# How to read Lanczos convergence plots with rounding errors

The Lanczos method approximates eigenvalues of a symmetric matrix A by those of a small tridiagonal matrix, the Ritz values θ. Here A is a Hartree–Fock Fock matrix of NaCl in 69 basis functions, so its levels are model orbital energies, not measured ionization energies. The panels show separate runs; don't match their step numbers.

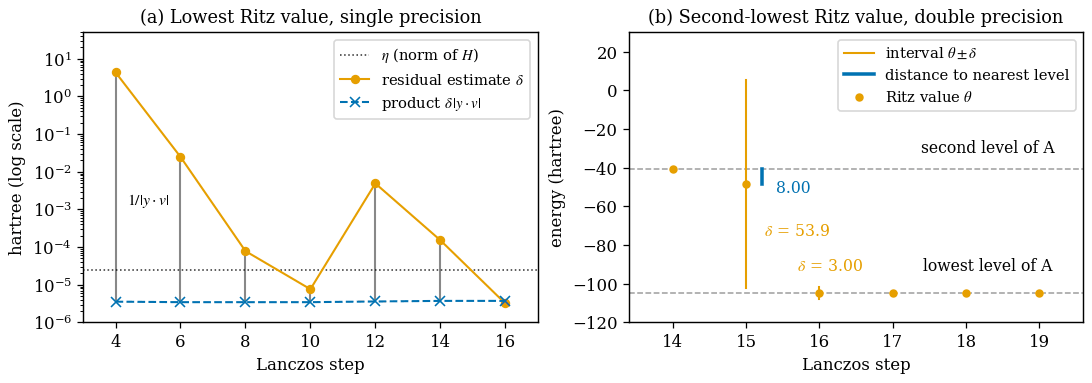

**1. In panel (a), read lengths before heights.** The residual estimate δ is the size of the coupling from a Ritz vector y to the next Lanczos vector v. On a log axis, the grey line from cross to circle measures 1/|y·v|. At step 12 it runs from about 4×10⁻⁶ to 5×10⁻³, so

$$|y\cdot v|\approx\frac{4\times10^{-6}}{5\times10^{-3}}=8\times10^{-4}.$$

At step 10 the line is far shorter: v overlaps y strongly. Orthogonality to y is lost when δ is small, and largely returns when δ rebounds.

**2. Use the dotted line as a ceiling for the crosses, not the circles.** H collects the rounding errors of single steps, and its norm η obeys $\delta|y\cdot v|\le\eta$. A circle three decades above the dotted line therefore guarantees an overlap below about 10⁻³. A circle below the line guarantees nothing useful.

**3. Look for a reversed pair.** At step 16 the circle lies slightly *below* the cross, so |y·v| exceeds 1. Two unit vectors cannot do that. Since v has unit length up to rounding, y must be too long: the Lanczos vectors that build it are no longer orthonormal.

**4. In panel (b), follow rank, not identity.** The dots track whichever Ritz value is second lowest. In exact arithmetic it could never fall below the second level, the upper dashed line. Its drop at step 15 is thus a signature of rounding, and it ends as a second copy of the lowest level. The estimate at the second level has not vanished; it has become third lowest.

**5. Compare the blue bar with half the orange one.** At step 15 the dot sits between levels, 8.00 hartree from the nearest. That looks like a false eigenvalue, but δ is 53.9 hartree, so the value is not converged.

**6. Don't read the interval as a forecast.** The step-15 bar stops near −102 hartree, just short of the lowest level, yet the next dot lands almost on that level. The bar concerns the distance to *some* level, not the destination. Even that reading assumes a y of about unit length; in general, apart from small rounding terms, the error bound is δ/|y|. Step 3 shows why the length needs checking.

Another start vector or order of arithmetic would change the overlaps and the value caught in transit. What carries over is the pattern: strong overlap needs small δ, and a stray value far from every level carries a large one.